\section{Semiclassical expectation values: limits and scaling}

\subsection{Orbit averages}

Let $H=p^2/2m+V(z)$ describe a particle in a single well, and let $\lambda$ be a parameter on which $m$ or $V$ depends. We write $p=[2m(E-V)]^{1/2}$ and $v=p/m$; a closed integral is twice the integral between the ends of the orbit. The action $J$ of a WKB level and its period $T$ are
\begin{equation}
J=\oint p\,dz=2\pi\hbar(n+\gamma),\qquad
T=\frac{\partial J}{\partial E}=\oint\frac{dz}{v}=\frac{2\pi}{\omega},
\label{eq:action}
\end{equation}
with $n=0,1,\dots$ Here $\gamma=1/2$ for two linear turning points, and $\gamma=3/4$ when one of them is replaced by a fixed hard wall.

Assume that the orbit contains many wavelengths and that $f(z)$ varies little over a wavelength and across the turning-point layers. The WKB density is proportional to $p^{-1}\sin^2(\hbar^{-1}\int p\,dz+\mathrm{const})$. Replacing the squared sine by its mean $1/2$ and normalising gives
\begin{equation}
\langle f\rangle_n\simeq\overline f\equiv\frac1T\oint f\,\frac{dz}{v}\qquad\text{at }E=E_n,
\label{eq:average}
\end{equation}
the time average over the orbit. The choice $f=E-V=pv/2$ yields
\begin{equation}
\Big\langle\frac{p^2}{2m}\Big\rangle_n\simeq\frac{J}{2T}=\frac12(n+\gamma)\hbar\omega(E_n).
\label{eq:kinetic}
\end{equation}
Differentiating $H=E$ at fixed $E$ and $z$ gives $v\,\partial p/\partial\lambda=-\partial H/\partial\lambda$. The momentum vanishes at a moving turning point, so the limits of $J$ contribute nothing, and
\begin{equation}
\frac{dE_n}{d\lambda}\bigg|_J=-\frac{\partial J/\partial\lambda}{\partial J/\partial E}=\overline{\partial H/\partial\lambda}.
\label{eq:hf}
\end{equation}

\subsection{Scales of an inversion layer}

Consider electrons with a single effective mass $m$ normal to the surface of a p-type semiconductor occupying $z>0$. The oxide is a hard wall at $z=0$. The acceptor density is $N_A$, the permittivity $\epsilon_s$ and the band bending $\phi$. We take the inversion charge to be much smaller than the depletion charge, so that Poisson's equation in the depletion approximation gives
\begin{equation}
V=Fz\Big(1-\frac{z}{2W}\Big),\qquad
W=\Big(\frac{2\epsilon_s\phi}{eN_A}\Big)^{1/2},\qquad F=\frac{2e\phi}{W}
\label{eq:well}
\end{equation}
for $0<z<W$, and $V=e\phi$ beyond. The charge $e$ is positive, $F$ is a force, and $F/e$ is the surface field.

From $\hbar$, $m$ and $F$ one forms a length and an energy,
\begin{equation}
\ell=\Big(\frac{\hbar^2}{2mF}\Big)^{1/3},\qquad E_*=F\ell .
\end{equation}
At temperature $\Theta$, a centroid divided by $\ell$ can then depend on the level index $n$, the curvature parameter $\ell/W$ and the reduced temperature $\tau=k_B\Theta/E_*$. At fixed $\phi$, $\ell\propto N_A^{-1/6}$ and $\ell/W\propto N_A^{1/3}$.

\subsection{Level index}

For $W\to\infty$ at fixed $F$ the well is triangular. The orbit is $z=E/F-Ft^2/2m$ for $|t|\le T/2$, with $T=2\sqrt{2mE}/F$ and $J=4\sqrt{2m}\,E^{3/2}/3F$. Equations~\eqref{eq:action} and \eqref{eq:average} give
\begin{equation}
E_n=E_*\zeta_n,\quad
\zeta_n=\Big[\frac{3\pi}{2}\Big(n+\frac34\Big)\Big]^{2/3},\quad
\overline z=\frac{2E_n}{3F},\quad
\overline{z^2}=\frac{8E_n^2}{15F^2}.
\label{eq:triangle}
\end{equation}
The centroid thus scales as $(n+3/4)^{2/3}(mF)^{-1/3}$. Equation~\eqref{eq:kinetic} gives a kinetic energy $E_n/3$, and Eq.~\eqref{eq:hf} with $\lambda=F$ returns the same $\overline z$.

The corrections follow from the eigenfunctions $\mathrm{Ai}(x-a_n)$, where $x=z/\ell$, $\mathrm{Ai}(-a_n)=0$ and the eigenvalue is $E_*a_n$. Their density obeys $\rho'''=4(x-a_n)\rho'+2\rho$, with $\rho=\rho'=0$ at the wall. Multiplying by $x^j$, with integer $j\ge1$, and integrating by parts gives
\begin{equation}
(4j+2)\langle x^j\rangle=4ja_n\langle x^{j-1}\rangle+j(j-1)(j-2)\langle x^{j-3}\rangle .
\end{equation}
The orbit averages $a_n^j\int_0^1(1-y^2)^j\,dy$ satisfy this recursion without its last term. Evaluated at the Airy eigenvalue, they therefore reproduce the first two moments for every $n$. The first difference appears in
\begin{equation}
\langle x^3\rangle=\frac{16a_n^3}{35}\Big(1+\frac{15}{16a_n^3}\Big).
\end{equation}

The semiclassical error of the centroid is consequently that of the energy. For large $\xi=\frac23a^{3/2}$, $\mathrm{Ai}(-a)$ is proportional to $\sin(\xi+\pi/4)-(5/72\xi)\cos(\xi+\pi/4)+\dots$ Its zeros lie at $\xi\simeq\pi(n+3/4)+5/(72\xi)$, whence
\begin{equation}
\langle z\rangle_n=\frac23\ell a_n,\qquad
a_n\simeq\zeta_n\Big(1+\frac{5}{48\zeta_n^3}\Big).
\label{eq:zeros}
\end{equation}
The relative correction falls as $n^{-2}$. At the opposite end, $\zeta_0=2.320$ and the numerical root is $a_0=2.338$: the orbit average underestimates the ground-state centroid by 0.76 per cent.

\subsection{Depletion curvature}

For finite $W$ define $u=E/e\phi$, with $0<u<1$. The potential is an inverted parabola centred on $z=W$, and the orbit is
\begin{equation}
W-z=W\sqrt{1-u}\,\cosh\Omega t,\qquad \Omega^2=\frac{F}{mW}.
\end{equation}
It reaches the wall when $\tanh\Omega t=\sqrt u$. Integrating over this motion gives the centroid and the quantisation condition,
\begin{equation}
\overline z=W\Big(1-\frac{\sqrt u}{\mathrm{artanh}\sqrt u}\Big),\qquad
\frac{n+3/4}{n_W}=\sqrt u-(1-u)\,\mathrm{artanh}\sqrt u,
\label{eq:curved}
\end{equation}
where $n_W=(W/\ell)^{3/2}/(2\sqrt2\,\pi)$. The right side of the quantisation condition tends to one as $u\to1$, so $n_W$ estimates the number of bound levels.

For $n+3/4\ll n_W$, $u$ is small and $\overline z=(2E/3F)(1+4u/15+\dots)$. The energy shifts as well. Equation~\eqref{eq:hf} with $\lambda=1/W$ at fixed $F$ gives $\delta E=-F\overline{z^2}/2W$, a relative shift $-2u_n/15$, where $u_n=2\zeta_n\ell/W$ is the triangular-well value of $u$. At fixed $n$ the two effects combine into
\begin{equation}
\overline z=\frac23\ell\zeta_n\Big[1+\frac{2u_n}{15}+O(u_n^2)\Big].
\label{eq:smallu}
\end{equation}
This correction grows with $n$, whereas that of Eq.~\eqref{eq:zeros} falls. They are equal at
\begin{equation}
\zeta_c=\Big(\frac{25W}{64\ell}\Big)^{1/4},
\end{equation}
and curvature is the larger correction for $\zeta_n>\zeta_c$.

For $n+3/4$ approaching $n_W$, $\mathrm{artanh}\sqrt u\simeq\frac12\ln[4/(1-u)]$, and the centroid tends logarithmically to the depletion edge:
\begin{equation}
\overline z\simeq W\Big[1-\frac{2}{\ln[4/(1-u)]}\Big].
\end{equation}
The turning point counts as linear while its distance $W\sqrt{1-u}$ from that edge greatly exceeds the local Airy length $\ell(1-u)^{-1/6}$. This limit therefore requires $(\ell/W)^{3/2}\ll1-u\ll1$.

\subsection{Temperature}

Return to the triangular well and assume Boltzmann statistics, with the same in-plane dispersion in every subband. The in-plane partition function cancels, leaving
\begin{equation}
\langle z\rangle_\Theta=\frac{2\ell}{3Z}\sum_na_ne^{-a_n/\tau}
=\frac{2\ell}{3}\tau^2\frac{d\ln Z}{d\tau},\qquad Z=\sum_ne^{-a_n/\tau}.
\label{eq:thermal}
\end{equation}
For $\tau\ll\Delta=a_1-a_0=1.75$, the two lowest terms give
\begin{equation}
\langle z\rangle_\Theta\simeq\frac{2\ell}{3}\big(a_0+\Delta\,e^{-\Delta/\tau}\big).
\label{eq:cold}
\end{equation}
For $\tau\gg1$, replace $a_n$ by $\zeta_n$ and regard each term as the midpoint value on a unit interval of $s=n+3/4$. The first interval starts at $s=1/4$, so
\begin{equation}
Z\simeq\int_{1/4}^\infty e^{-(3\pi s/2)^{2/3}/\tau}\,ds\simeq\frac{\tau^{3/2}}{2\sqrt\pi}-\frac14 .
\end{equation}
The level shifts and the midpoint errors are bounded by multiples of $s^{-4/3}/\tau$, so their sum vanishes as $\tau\to\infty$. Equation~\eqref{eq:thermal} becomes
\begin{equation}
\langle z\rangle_\Theta\simeq\ell\tau\Big(1+\frac{\sqrt\pi}{2\tau^{3/2}}\Big)
=\frac{k_B\Theta}{F}+\frac{\Lambda}{4},\qquad
\Lambda=\Big(\frac{2\pi\hbar^2}{mk_B\Theta}\Big)^{1/2}.
\label{eq:hot}
\end{equation}
The leading term contains neither $\hbar$ nor $m$, and the leading quantum correction is independent of the field. The leading terms of Eqs.~\eqref{eq:cold} and \eqref{eq:hot} meet at
\begin{equation}
\tau_c=\frac{2a_0}{3},\qquad
F_c=\frac{\sqrt{2m}}{\hbar}\Big(\frac{k_B\Theta}{\tau_c}\Big)^{3/2}.
\end{equation}
The centroid falls as $F^{-1}$ for $F\ll F_c$ and as $F^{-1/3}$ for $F\gg F_c$.

\subsection{Numbers for a silicon model}

We use the compiled static dielectric constant of Si, 11.7 (Ioffe Institute), and an assumed mass $m=0.9\,m_e$. The results are those of this single-mass, hard-wall model.

For $N_A=10^{18}$~cm$^{-3}$ and $\phi=1$~V, the depletion width is 36.0~nm and the surface field is 556~kV/cm. The scales are $\ell=0.913$~nm and $E_*=50.8$~meV, and $n_W=27.8$. Equation~\eqref{eq:triangle} gives $E_0=118$~meV and $\overline z=1.412$~nm. Curvature raises the centroid by 1.6 per cent according to Eq.~\eqref{eq:smallu}; solving Eq.~\eqref{eq:curved} gives 1.436~nm. Since $\zeta_c=1.98$ lies below $\zeta_0$, curvature outweighs the correction of Eq.~\eqref{eq:zeros} already in the ground state.

At $\Theta=300$~K, $\Lambda/4=1.13$~nm, and the crossover $\tau_c=1.56$ corresponds to $F_c/e=104$~kV/cm. The layer above has $\tau=0.509$ and lies on the high-field side. Table~\ref{tab:centroid} follows the triangular well through the crossover, using numerical roots for $a_0$ and $a_1$ and Eq.~\eqref{eq:zeros} for the higher levels. At the lowest field, the terms with $n>20$ are replaced by the corresponding integral over $s$.

\begin{table}[h]
\centering
\caption{Thermal centroid of the triangular-well model at 300~K. The last three columns are in nm.}
\label{tab:centroid}
\begin{tabular}{cccccc}
\hline
$F/e$ (kV/cm) & $\ell$ (nm) & $\tau$ & Sum \eqref{eq:thermal} & Low $\tau$ \eqref{eq:cold} & High $\tau$ \eqref{eq:hot}\\
\hline
20 & 2.77 & 4.67 & 14.1 & 6.53 & 14.1\\
100 & 1.62 & 1.60 & 3.69 & 3.15 & 3.72\\
500 & 0.946 & 0.547 & 1.52 & 1.52 & 1.65\\
\hline
\end{tabular}
\end{table}

Equation~\eqref{eq:hot} agrees with the sum to within 2 per cent at the two lower fields, and Eq.~\eqref{eq:cold} agrees with it to within 1 per cent at the highest.

The centroid bends gradually from the classical $F^{-1}$ law towards the ground-state $F^{-1/3}$ law as the field rises, and lies well above both where they cross, at $F_c/e=104$~kV/cm. The figure shows the sum \eqref{eq:thermal} for the triangular well at $\Theta=300$~K and $m=0.9\,m_e$, together with Eqs.~\eqref{eq:cold} and \eqref{eq:hot} and their leading terms. The field-independent shift $\Lambda/4$ keeps the high-temperature form close to the sum as far as the crossover, while the two-level form takes over at several times $F_c$.

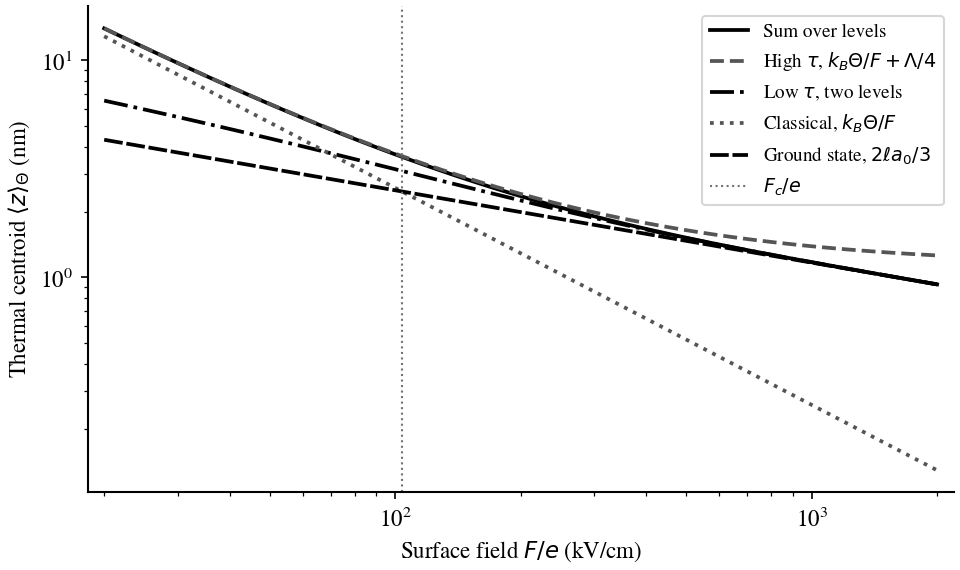

